\section*{Linearity yield of a resistor-string DAC}

\subsection*{From resistors to a pinned sum}

\textbf{Lecturer.} Take a string of $n=2^N$ polysilicon resistors between ground and a reference voltage $V_{\mathrm{ref}}$. The premises are these. The resistances are $R_i=R_0(1+\varepsilon_i)$ with $R_i>0$. The $\varepsilon_i$ are independent and identically distributed, with mean zero and finite standard deviation $s>0$. The taps deliver no current, and the buffer and switches add no error. Code $k$ selects tap $k$, which has $k$ resistors below it. One LSB is $V_{\mathrm{ref}}/n$, and the endpoint line runs through the two ends of the string, taps $0$ and $n$. We want the probability that every code lies within $x$ LSB of that line.

\textbf{Student.} The tap voltage is a ratio. Each resistor appears in the numerator of some taps and in the denominator of all of them, so the errors are not independent.

\textbf{Lecturer.} They are dependent, and the algebra shows how. Write $S_k=\varepsilon_1+\dots+\varepsilon_k$ with $S_0=0$. The same current flows through every resistor, so $V_k/V_{\mathrm{ref}}=(k+S_k)/(n+S_n)$. In LSB the deviation from the line is
\begin{equation}
\mathrm{INL}_k=n\,\frac{k+S_k}{n+S_n}-k
=\frac{nS_k-kS_n}{n+S_n}
=\frac{D_k}{1+S_n/n},\qquad D_k=S_k-\frac{k}{n}S_n .
\label{inl}
\end{equation}
The denominator is common to all taps and is positive because all resistances are positive. The numerator vanishes at $k=0$ and at $k=n$. Including tap $n$ in the maximum therefore changes nothing, although no code selects it.

\textbf{Student.} A sum of independent errors has a variance that grows with $k$. I would expect the top codes to be worst.

\textbf{Lecturer.} That holds for $S_k$, but the line removes it. In $D_k$ the first $k$ errors carry the weight $1-k/n$ and the other $n-k$ carry $-k/n$. Hence
\begin{equation}
\mathrm{Var}\,D_k=s^2\left[k\left(1-\frac kn\right)^2+(n-k)\frac{k^2}{n^2}\right]
=s^2\,k\left(1-\frac kn\right).
\label{var}
\end{equation}
This is largest at midscale, where the standard deviation is $s\sqrt n/2$. The natural scale of the INL is thus $s\sqrt n$, and we set
\begin{equation}
b=\frac{x}{s\sqrt n}.
\label{b}
\end{equation}
The limit we take is $n\to\infty$ at fixed $b$.

\subsection*{From the sum to the Brownian bridge}

\textbf{Student.} You have not said that the errors are normal. How can the yield have a definite formula?

\textbf{Lecturer.} Through Donsker's theorem, whose conditions are the ones we stated: independent, identically distributed terms with mean zero and finite variance. Let $X_n(t)$ be the continuous function on $[0,1]$ that equals $S_k/(s\sqrt n)$ at $t=k/n$ and is linear in between. Then $X_n$ converges in distribution, as a random continuous function, to standard Brownian motion $W$, with $W(0)=0$ and $\mathrm{Var}\,W(t)=t$. For a continuous function $f$ define
\begin{equation}
\Phi(f)=\max_{0\le t\le1}\left|f(t)-t f(1)\right| .
\label{phi}
\end{equation}
Changing $f$ by at most $\delta$ everywhere changes $\Phi(f)$ by at most $2\delta$, so $\Phi$ is continuous. By the continuous mapping theorem $\Phi(X_n)$ converges in distribution to $\Phi(W)$.

\textbf{Student.} The converter has taps, not a continuum. Your maximum could sit between two taps.

\textbf{Lecturer.} For $X_n$ it cannot exceed the tap values. The function $X_n(t)-tX_n(1)$ is linear between neighbouring taps, and the modulus of a linear function on an interval attains its maximum at an end. At $t=k/n$ the function equals $D_k/(s\sqrt n)$. With equation~(\ref{inl}) this gives, at every $n$,
\begin{equation}
\frac{\max_k|\mathrm{INL}_k|}{s\sqrt n}=\frac{\Phi(X_n)}{1+S_n/n}.
\label{scaled}
\end{equation}
The law of large numbers sends $S_n/n$ to zero in probability, so the denominator tends to one. Slutsky's theorem then gives the left side the same limit in distribution as $\Phi(X_n)$, namely
\begin{equation}
M=\max_{0\le t\le1}|B(t)|,\qquad B(t)=W(t)-tW(1).
\label{bridge}
\end{equation}
The process $B$ is the Brownian bridge. What remains is the distribution of $M$.

\subsection*{Reflection at two barriers}

\textbf{Student.} For one barrier I would reflect the path. With two barriers a path can touch the upper one, then the lower one, then the upper one again. You will count it several times.

\textbf{Lecturer.} Then we reflect once, at the first contact, and let a suitable function do the counting. Choose $0<\eta\le b/2$ and define
\begin{equation}
G(y)=\sum_{j=-\infty}^{\infty}(-1)^j\,\mathbf 1\{|y-2jb|<\eta\}.
\label{G}
\end{equation}
This is a row of narrow windows at spacing $2b$ with alternating signs. The windows do not overlap, so $|G|\le1$. Replacing $y$ by $2b-y$ maps window $j$ onto window $1-j$, and replacing $y$ by $-2b-y$ maps window $j$ onto window $-1-j$. Both maps reverse the sign, hence
\begin{equation}
G(2b-y)=-G(y),\qquad G(-2b-y)=-G(y).
\label{odd}
\end{equation}

\textbf{Student.} So $G$ is odd about each barrier. What does that buy?

\textbf{Lecturer.} Let $\tau$ be the first time at which $|W|=b$. By the strong Markov property, given the path up to $\tau\le1$, the increment $W(1)-W(\tau)$ is symmetric about zero. Therefore $W(1)$ and its mirror image $2W(\tau)-W(1)$ have the same conditional law. Since $W(\tau)=\pm b$, equation~(\ref{odd}) says that $G$ takes opposite values at these two points. The expectation of $G(W(1))$ over paths with $\tau\le1$ equals its own negative, so it is zero. Later contacts never enter the argument.

For paths with $\tau>1$ the end point lies in $(-b,b)$, where $G$ has the single window $j=0$. Taking the expectation over all paths gives
\begin{equation}
P\left(\max_{0\le t\le1}|W(t)|<b,\ |W(1)|<\eta\right)
=\sum_{j=-\infty}^{\infty}(-1)^j\,P\left(|W(1)-2jb|<\eta\right).
\label{images}
\end{equation}
Sum and expectation may be exchanged because the windows are disjoint, so their probabilities add up to at most one.

\subsection*{Pinning the end}

\textbf{Student.} The bridge ends at zero. I see you will condition on $W(1)=0$, but that event has probability zero.

\textbf{Lecturer.} That is why the window has a width. Divide equation~(\ref{images}) by $P(|W(1)|<\eta)$ and then shrink $\eta$. Let $\varphi(u)=e^{-u^2/2}/\sqrt{2\pi}$ be the density of $W(1)$. Completing the square gives
\begin{equation}
\frac{\varphi(2jb+u)}{\varphi(u)}=e^{-2j^2b^2-2jbu}.
\label{ratio}
\end{equation}
Integrating over $|u|<\eta$ shows that the ratio of the two window probabilities is an average of the right side over that window. As $\eta\to0$ it tends to $e^{-2j^2b^2}$. For $|u|<\eta\le b/2$ the right side is at most $e^{-2j^2b^2+|j|b^2}\le e^{-j^2b^2}$. These bounds have a finite sum, so the limit may be taken term by term:
\begin{equation}
\lim_{\eta\to0}P\left(\max_{0\le t\le1}|W(t)|<b\ \Big|\ |W(1)|<\eta\right)
=\sum_{j=-\infty}^{\infty}(-1)^je^{-2j^2b^2}=:K(b).
\label{K}
\end{equation}

\textbf{Student.} That concerns $W$ with a nearly pinned end. Your INL needs $B$, which you obtained by subtracting a line.

\textbf{Lecturer.} The two agree in the limit. First, the covariance of $B(t)$ and $W(1)$ is $t-t=0$. All these variables are jointly Gaussian, so the whole process $B$ is independent of $W(1)$. Second, $W(t)=B(t)+tW(1)$, so $|W(1)|<\eta$ implies that $W$ and $B$ differ by less than $\eta$ everywhere. Combining the two,
\begin{equation}
P(M<b-\eta)\le P\left(\max_{0\le t\le1}|W(t)|<b\ \Big|\ |W(1)|<\eta\right)\le P(M<b+\eta).
\label{squeeze}
\end{equation}
Independence is what removes the condition from the outer terms. With $\eta\to0$ we get $P(M<b)\le K(b)\le P(M\le b)$.

\textbf{Student.} Those outer terms differ if $M$ takes the value $b$ with positive probability.

\textbf{Lecturer.} Continuity excludes that. On any range $b\ge b_0>0$ the terms of $K$ are bounded by $e^{-2j^2b_0^2}$, so the series converges uniformly and $K$ is continuous. For $b'<b<b''$ we have
\begin{equation}
K(b')\le P(M\le b')\le P(M<b)\le P(M\le b)\le P(M<b'')\le K(b'').
\end{equation}
Letting $b'$ and $b''$ approach $b$ gives $P(M<b)=P(M\le b)=K(b)$. Since this distribution function is continuous, the convergence in distribution found above gives convergence of the yield at every fixed $b>0$. The terms $j=m$ and $j=-m$ are equal, and inserting equation~(\ref{b}) yields
\begin{equation}
P\left(\max_k|\mathrm{INL}_k|<x\right)\;\longrightarrow\;
1-2\sum_{m=1}^{\infty}(-1)^{m-1}\exp\left(-\frac{2m^2x^2}{ns^2}\right),
\label{result}
\end{equation}
where $n\to\infty$ with $x/(s\sqrt n)$ fixed.

\subsection*{Two objections and a sizing rule}

\textbf{Student.} You showed that midscale has the largest variance. Why not take the Gaussian yield at midscale and be done?

\textbf{Lecturer.} Because a converter passes when all codes pass. By equation~(\ref{var}), $B(1/2)$ has variance $1/4$, so the midscale code alone passes with the limiting probability
\begin{equation}
P\left(|B(1/2)|<b\right)=\mathrm{erf}(\sqrt2\,b).
\label{mid}
\end{equation}
Since $|B(1/2)|\le M$, this is an upper bound on $K(b)$. It leaves out the converters that fail at another code while midscale passes.

\textbf{Student.} And $n$ is finite in any real string.

\textbf{Lecturer.} For one class of errors I can give you the direction of the difference in the numerator. Let the $\varepsilon_i$ be normal, dropping the positivity premise for this statement about $D_k$ alone. Then the values $S_k/(s\sqrt n)$ have exactly the joint law of $W(k/n)$, and the values $D_k/(s\sqrt n)$ that of $B(k/n)$. A maximum over taps is at most the maximum over all $t$, so
\begin{equation}
P\left(\max_k|D_k|<x\right)\ge K(b)\qquad\mbox{at every }n .
\label{lower}
\end{equation}
The remaining factor $1+S_n/n$ has mean one and standard deviation $s/\sqrt n$.

\textbf{Student.} Can I turn the series around and get the spread I am allowed?

\textbf{Lecturer.} Yes. The terms in equation~(\ref{result}) alternate in sign and decrease in size, so stopping after the first gives a lower bound, $K(b)\ge1-2e^{-2b^2}$. If a fraction $\delta$ of converters may fail, it suffices that $2e^{-2b^2}\le\delta$. Solving for $s$,
\begin{equation}
s\le x\,\sqrt{\frac{2}{n\ln(2/\delta)}} .
\label{size}
\end{equation}
This guarantees the yield $1-\delta$ within the limit law.

\subsection*{An 8-bit string}

\textbf{Student.} Then give me numbers for an 8-bit string.

\textbf{Lecturer.} We have $n=256$ polysilicon resistors, and we require $|\mathrm{INL}|<0.5$ LSB at every code. For the relative spread of a unit resistor I take an assumed value, $s=2.5\,\%$, so the yields below belong to this model. The scale is $s\sqrt n=0.400$ LSB, and equation~(\ref{b}) gives $b=1.25$. The standard deviation of the common factor $1+S_n/n$ is $0.156\,\%$.

Keep two terms of the series:
\begin{equation}
K(b)\simeq1-2e^{-2b^2}+2e^{-8b^2}.
\end{equation}
The first correction removes $8.79\,\%$ of the converters, and the second restores a fraction $7.45 \times 10^{-6}$ of them. The omitted remainder is smaller than the next term, $2e^{-18b^2}$, which is below $10^{-9}$. The limit law evaluated at this $n$ gives a yield of $91.2\,\%$.

\textbf{Student.} And my midscale shortcut?

\textbf{Lecturer.} Equation~(\ref{mid}) gives $98.8\,\%$. The shortcut predicts a failing fraction of $1.24\,\%$, against $8.79\,\%$ when all codes are counted.

The two curves start together near full yield, and the one for all codes falls away first and more steeply as the spread $s$ grows. They show the limiting yields against $s$, evaluated at $n=256$ with the limit held at $x=0.5$ LSB.

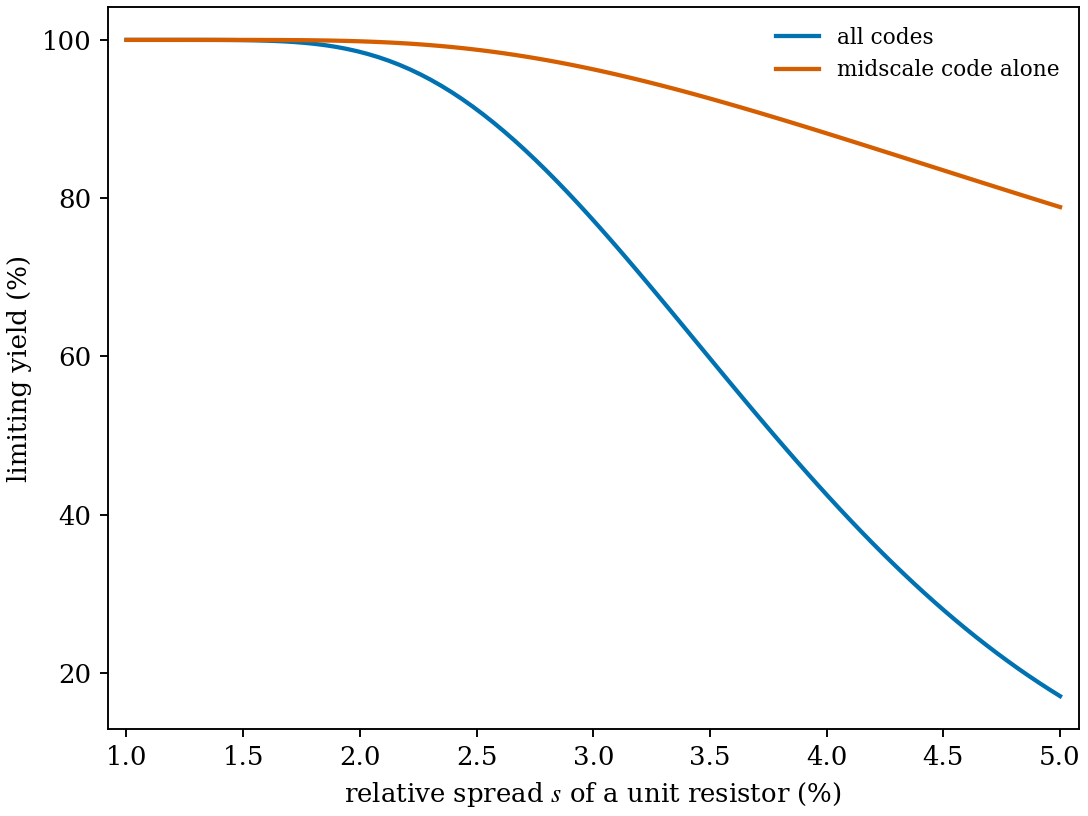

\textbf{Student.} So if I may lose only $1\,\%$ of the converters, the resistors must match better.

\textbf{Lecturer.} Yes. Equation~(\ref{size}) with $\delta=1\,\%$ allows a relative spread of at most $1.92\,\%$, which is below the assumed $2.5\,\%$.